# Back-gate threshold control of a fully depleted film

A silicon film between a front gate oxide and a buried oxide has a front threshold voltage $V_{\rm th}$ that depends on the back-gate voltage $V_{\rm bg}$. With the front interface at threshold and the back interface depleted,

$$
\frac{dV_{\rm th}}{dV_{\rm bg}}=-\frac{C_{\rm si}C_{\rm box}}{C_{\rm ox}\,(C_{\rm si}+C_{\rm box})},
$$

where $C_{\rm ox}$, $C_{\rm si}$ and $C_{\rm box}$ are the capacitances per unit area of the front oxide, the film and the buried oxide. Two derivations follow. The first solves for the potential in the film. The second obtains the threshold voltage from one weighted integral over the charge, without solving for the potential.

## Model and conventions

The coordinate $x$ runs from the front interface, $x=0$, to the back interface, $x=t_{\rm si}$. The front gate begins at $x=-t_{\rm ox}$ and the back gate at $x=L=t_{\rm si}+t_{\rm box}$. Fields and charges depend on $x$ alone. Both gates are equipotentials, and

$$
C_{\rm ox}=\frac{\varepsilon_{\rm ox}}{t_{\rm ox}},\qquad
C_{\rm si}=\frac{\varepsilon_{\rm si}}{t_{\rm si}},\qquad
C_{\rm box}=\frac{\varepsilon_{\rm ox}}{t_{\rm box}} .
$$

Source and drain are grounded, so the film has one Fermi level. The potential $\psi$ is zero where the electron and hole densities would be equal at that Fermi level. With Boltzmann statistics the densities are $n=n_i e^{q\psi/k_BT}$ and $p=n_i e^{-q\psi/k_BT}$.

Work-function offsets $\phi_f$ and $\phi_b$ relate the applied voltages to the potentials at the gate surfaces:

$$
U_f=V_{\rm fg}-\phi_f,\qquad U_b=V_{\rm bg}-\phi_b .
$$

The front threshold is defined by $\psi(0)=\psi_{\rm th}$. The value $\psi_{\rm th}$ may depend on temperature but not on $V_{\rm bg}$. Mobile charge is left out of the electrostatic balance at threshold, both in the film and at its back interface. The offsets do not depend on $V_{\rm bg}$.

The displacement along $+x$ is $D=-\varepsilon\,d\psi/dx$. Fixed sheet charges $Q_f$ and $Q_b$, counted with their sign, lie at the front and back silicon interfaces.

## First derivation: the potential in the film

Let the film hold a uniform density $N_A$ of ionised acceptors. Its charge density is $-qN_A$, and Poisson's equation reads

$$
\varepsilon_{\rm si}\frac{d^2\psi}{dx^2}=qN_A .
$$

Two integrations with $\psi(0)=\psi_f$ and $\psi(t_{\rm si})=\psi_b$ give

$$
\psi(x)=\psi_f+(\psi_b-\psi_f)\frac{x}{t_{\rm si}}-\frac{qN_A}{2\varepsilon_{\rm si}}\,x\,(t_{\rm si}-x).
$$

Define $Q_d=qN_At_{\rm si}$, the magnitude of the acceptor charge per area. Differentiation at the two ends of the film gives

$$
D(0^+)=C_{\rm si}(\psi_f-\psi_b)+\tfrac12Q_d,\qquad
D(t_{\rm si}^-)=C_{\rm si}(\psi_f-\psi_b)-\tfrac12Q_d .
$$

The oxides contain no volume charge in this derivation, so their displacements are uniform:

$$
D_{\rm ox}=C_{\rm ox}(U_f-\psi_f),\qquad D_{\rm box}=C_{\rm box}(\psi_b-U_b).
$$

**Back interface.** Gauss's law requires $D_{\rm box}-D(t_{\rm si}^-)=Q_b$. Hence

$$
C_{\rm box}(\psi_b-U_b)=C_{\rm si}(\psi_f-\psi_b)-\tfrac12Q_d+Q_b .
$$

Collecting the terms in $\psi_b$,

$$
\psi_b=\frac{C_{\rm si}\psi_f+C_{\rm box}U_b-\tfrac12Q_d+Q_b}{C_{\rm si}+C_{\rm box}} .
$$

**Front interface.** Gauss's law requires $D(0^+)-D_{\rm ox}=Q_f$. Hence

$$
U_f=\psi_f+\frac{1}{C_{\rm ox}}\left[C_{\rm si}(\psi_f-\psi_b)+\tfrac12Q_d-Q_f\right].
$$

**Elimination of the back potential.** The expression for $\psi_b$ gives

$$
\psi_f-\psi_b=\frac{C_{\rm box}(\psi_f-U_b)+\tfrac12Q_d-Q_b}{C_{\rm si}+C_{\rm box}} .
$$

Let $C_s$ denote the series capacitance of film and buried oxide,

$$
C_s=\frac{C_{\rm si}C_{\rm box}}{C_{\rm si}+C_{\rm box}} .
$$

Setting $\psi_f=\psi_{\rm th}$ and $V_{\rm fg}=V_{\rm th}$ then yields

$$
\begin{aligned}
V_{\rm th}={}&\phi_f+\psi_{\rm th}+\frac{C_s}{C_{\rm ox}}(\psi_{\rm th}+\phi_b-V_{\rm bg})\\
&+\frac{1}{C_{\rm ox}}\left[\frac{Q_d}{2}\left(1+\frac{C_{\rm si}}{C_{\rm si}+C_{\rm box}}\right)-Q_f-\frac{C_{\rm si}}{C_{\rm si}+C_{\rm box}}Q_b\right].
\end{aligned}
$$

With fixed charges, $V_{\rm bg}$ enters through one linear term. Differentiation gives

$$
\frac{dV_{\rm th}}{dV_{\rm bg}}=-\frac{C_s}{C_{\rm ox}}
=-\frac{C_{\rm si}C_{\rm box}}{C_{\rm ox}(C_{\rm si}+C_{\rm box})}.
$$

The minus sign follows from the threshold condition. A higher back-gate voltage raises the front potential, so the front gate must be lowered to restore $\psi_{\rm th}$.

## Second derivation: a weighted charge integral

Now let $\rho(x)$ be any fixed charge density in the stack, including charge in the oxides and sheet charges. Poisson's equation is

$$
\frac{d}{dx}\left(\varepsilon\frac{d\psi}{dx}\right)=-\rho .
$$

Choose a continuous weight $u(x)$ that vanishes at both gates, equals 1 at the front interface, and satisfies

$$
\varepsilon\frac{du}{dx}=
\begin{cases}
C_{\rm ox}, & -t_{\rm ox}<x<0,\\
-C_s, & 0<x<L .
\end{cases}
$$

These values meet the end conditions. The rise across the front oxide is $C_{\rm ox}t_{\rm ox}/\varepsilon_{\rm ox}=1$. The fall across film and buried oxide is

$$
C_s\left(\frac{t_{\rm si}}{\varepsilon_{\rm si}}+\frac{t_{\rm box}}{\varepsilon_{\rm ox}}\right)=1 .
$$

Multiply Poisson's equation by $u$ and integrate by parts over the stack. The boundary term vanishes because $u=0$ at both gates, and therefore

$$
\int_{-t_{\rm ox}}^{L}u\rho\,dx=\int_{-t_{\rm ox}}^{L}\varepsilon\frac{du}{dx}\frac{d\psi}{dx}\,dx .
$$

A sheet charge contributes its charge times $u$ at its position. On the right, $\varepsilon\,du/dx$ is constant on each side of the front interface, so the integral requires the end values of $\psi$ alone:

$$
\int u\rho\,dx=C_{\rm ox}(\psi_f-U_f)-C_s(U_b-\psi_f).
$$

Rearrangement gives the front potential for arbitrary fixed charge:

$$
(C_{\rm ox}+C_s)\psi_f=C_{\rm ox}U_f+C_sU_b+\int u\rho\,dx .
$$

At threshold, $\psi_f=\psi_{\rm th}$ and $U_f=V_{\rm th}-\phi_f$. Solving for the gate voltage,

$$
V_{\rm th}=\phi_f+\psi_{\rm th}+\frac{C_s}{C_{\rm ox}}(\psi_{\rm th}+\phi_b-V_{\rm bg})-\frac{1}{C_{\rm ox}}\int u\rho\,dx .
$$

The integral does not change with $V_{\rm bg}$ when $\rho$ is fixed. Its derivative is zero, and the slope is again $-C_s/C_{\rm ox}$.

This form also shows how a charge centroid enters. In the film, $u=1-C_sx/\varepsilon_{\rm si}$. A film charge of total value $-Q_d$ and centroid $x_c$ therefore contributes

$$
\int_0^{t_{\rm si}}u\rho\,dx=-Q_d\left(1-\frac{C_sx_c}{\varepsilon_{\rm si}}\right).
$$

Two film profiles with the same total charge and the same centroid give the same threshold voltage. For the uniform profile, $x_c=t_{\rm si}/2$, and the result reduces to the acceptor term of the first derivation.

## What each route assumes

**Common premises.** Both routes use one-dimensional electrostatics, linear dielectrics, equipotential gates and a threshold potential that does not depend on $V_{\rm bg}$. Both leave out mobile charge at threshold.

**First route.** The acceptor density is uniform, every acceptor is ionised, and all other charge sits in sheets at the two silicon interfaces. In return, the route supplies $\psi(x)$ and $\psi_b$, with which depletion of the back interface can be checked.

**Second route.** The charge profile may be arbitrary, in the film and in the oxides, provided that it does not respond to $V_{\rm bg}$. With the weight peaked at the front interface, the route gives the front potential alone, so back depletion enters here as a premise.

**Temperature.** The slope contains three capacitances and no thermal energy. At fixed permittivities and thicknesses it is independent of temperature under the stated premises. Changes of $\psi_{\rm th}$, of the offsets or of the fixed charge with temperature shift $V_{\rm th}$ at a given $V_{\rm bg}$, but leave the slope unchanged as long as these quantities do not respond to $V_{\rm bg}$.

**Responding traps.** Suppose that traps at the back interface follow the Fermi level, with $Q_b=Q_{b0}-C_{\rm it}\psi_b$ and $C_{\rm it}\ge0$. The back-interface balance then contains $C_{\rm si}+C_{\rm box}+C_{\rm it}$ as the coefficient of $\psi_b$, and

$$
\frac{dV_{\rm th}}{dV_{\rm bg}}=-\frac{C_{\rm si}C_{\rm box}}{C_{\rm ox}(C_{\rm si}+C_{\rm box}+C_{\rm it})}.
$$

Responding back traps reduce the magnitude of the slope. If cooling stops their response, $C_{\rm it}$ drops out and the fixed-charge slope returns. Front traps whose charge is a function of $\psi_f$ and temperature do not alter the slope at a given temperature, because $\psi_f$ is held at $\psi_{\rm th}$.

**Position of the channel charge.** The stated formula places the threshold condition at the interface. If the condition is instead $\psi(z)=\psi_{\rm th}$ at a fixed depth $z$ in the film, the weight must peak at $z$. The capacitances on its two sides are

$$
\frac1{C_1}=\frac1{C_{\rm ox}}+\frac{z}{\varepsilon_{\rm si}},\qquad
\frac1{C_2}=\frac{t_{\rm si}-z}{\varepsilon_{\rm si}}+\frac1{C_{\rm box}} .
$$

The same integration by parts gives

$$
(C_1+C_2)\psi(z)=C_1U_f+C_2U_b+\int u\rho\,dx,
$$

and hence a slope $-C_2/C_1$. It reduces to the stated formula at $z=0$ and is also independent of temperature at fixed $z$ and fixed permittivities.

If $z$ moves with the back gate, differentiation of $\psi(z)=\psi_{\rm th}$ adds the motion of the plane:

$$
\frac{dV_{\rm th}}{dV_{\rm bg}}=-\frac{C_2}{C_1}-\left(1+\frac{C_2}{C_1}\right)\left.\frac{d\psi}{dx}\right|_{z}\frac{dz}{dV_{\rm bg}} .
$$

A centroid that depends on temperature can thus bring temperature into the slope, through $C_1$ and $C_2$ and through the last term.

## A thick-film stack at low temperature

Consider a film of 50 nm on a buried oxide of 400 nm at 50 K. The relative permittivity of silicon is taken as 11.7, a compiled value for 300 K (Ioffe Institute), and is assumed to hold at the operating temperature. The remaining parameters define a model device:

| Assumed parameter | Value |
|---|---|
| relative permittivity of both oxides | 3.9 |
| front oxide thickness | 10 nm |
| acceptor density, fully ionised | 5 × 10¹⁶ cm⁻³ |
| positive fixed charges at each interface | 10¹¹ cm⁻² |
| threshold potential $\psi_{\rm th}$ | 0.55 V |
| offsets $\phi_f$ and $\phi_b$ | 0 V |

The capacitances are

- $C_{\rm ox}$ = 0.00345 F/m²,
- $C_{\rm si}$ = 0.00207 F/m²,
- $C_{\rm box}$ = 8.63 × 10⁻⁵ F/m².

The slope is −24 mV/V.

**Depletion window.** Count the back interface as depleted while $|\psi_b|\le\psi_w$, with an assumed bound $\psi_w$ = 0.4 V. At either edge of this window, the larger of the two carrier densities at the back is a fraction

$$
e^{-q(\psi_{\rm th}-\psi_w)/k_BT}
$$

of the front electron density, here 7.60 × 10⁻¹⁶.

The film potential is convex, so its slope is greatest at the back. That slope is negative when $\psi_{\rm th}-\psi_b>Q_d/(2C_{\rm si})$. The right side is 0.0967 V, below the smallest drop in the window, 0.150 V. The potential therefore falls monotonically from front to back, and the hole density in the film is greatest at the back interface.

The back-interface balance, solved for the applied voltage, gives

$$
V_{\rm bg}=\phi_b+\psi_b-\frac{C_{\rm si}(\psi_{\rm th}-\psi_b)-\tfrac12Q_d+Q_b}{C_{\rm box}} .
$$

The window extends from −22.7 V to −2.74 V. Two back-gate voltages inside it give:

| $V_{\rm bg}$ (V) | $\psi_b$ at threshold (V) | $V_{\rm th}$ (V) |
|---|---|---|
| −5 | 0.309 | 0.706 |
| −15 | −0.0906 | 0.946 |

Across the whole window the threshold voltage changes in magnitude by $2\psi_wC_{\rm si}/C_{\rm ox}$ = 0.480 V. This follows from $\Delta V_{\rm th}=-(C_{\rm si}/C_{\rm ox})\Delta\psi_b$, which does not contain the buried-oxide thickness. A thicker buried oxide lowers the magnitude of the slope and widens the voltage window in the same proportion.

**Effect of back traps and of the threshold plane.** For an assumed back-trap density of 10¹¹ cm⁻² eV⁻¹, uniform in energy and in equilibrium with the Fermi level, $C_{\rm it}=q^2D_{\rm it}$. The slope becomes −22.3 mV/V. With fixed trap charge but the threshold plane at an assumed depth of 2 nm, it becomes −25.6 mV/V. These values belong to the model device.

Compared with fixed trap charge, back traps that follow the Fermi level barely change the magnitude of the slope at low $D_{\rm it}$ and suppress it strongly at high $D_{\rm it}$. The plot shows both cases for the film of 50 nm, with a front oxide of 10 nm, a buried oxide of 400 nm and the threshold plane at the front interface. The magnitude has fallen to half its fixed-charge value where $C_{\rm it}=C_{\rm si}+C_{\rm box}$, at $D_{\rm it}$ = 1.35 × 10¹² cm⁻² eV⁻¹.

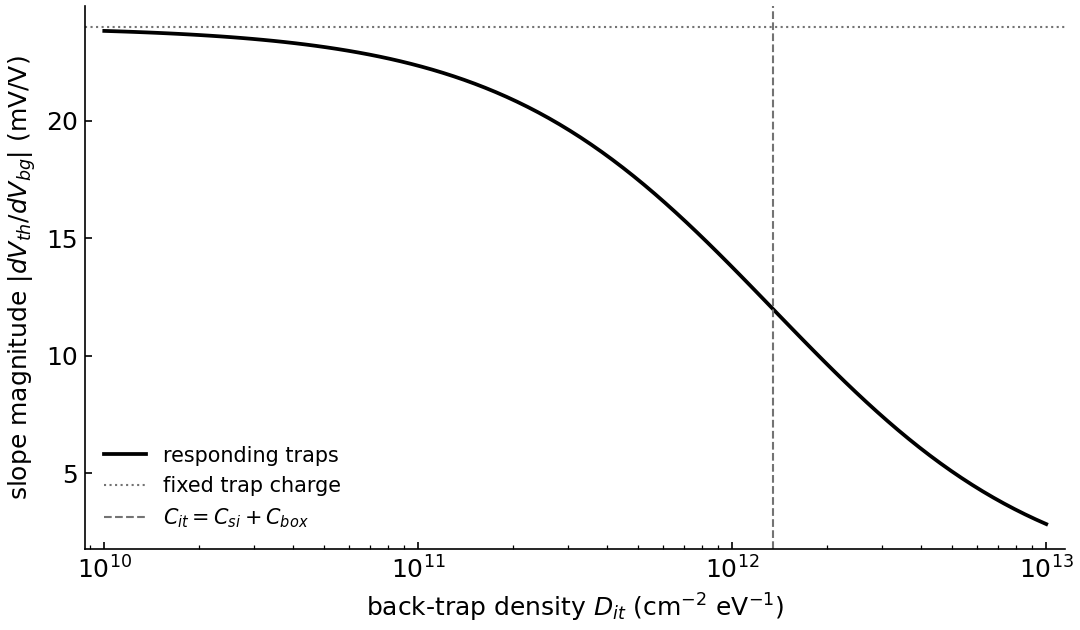

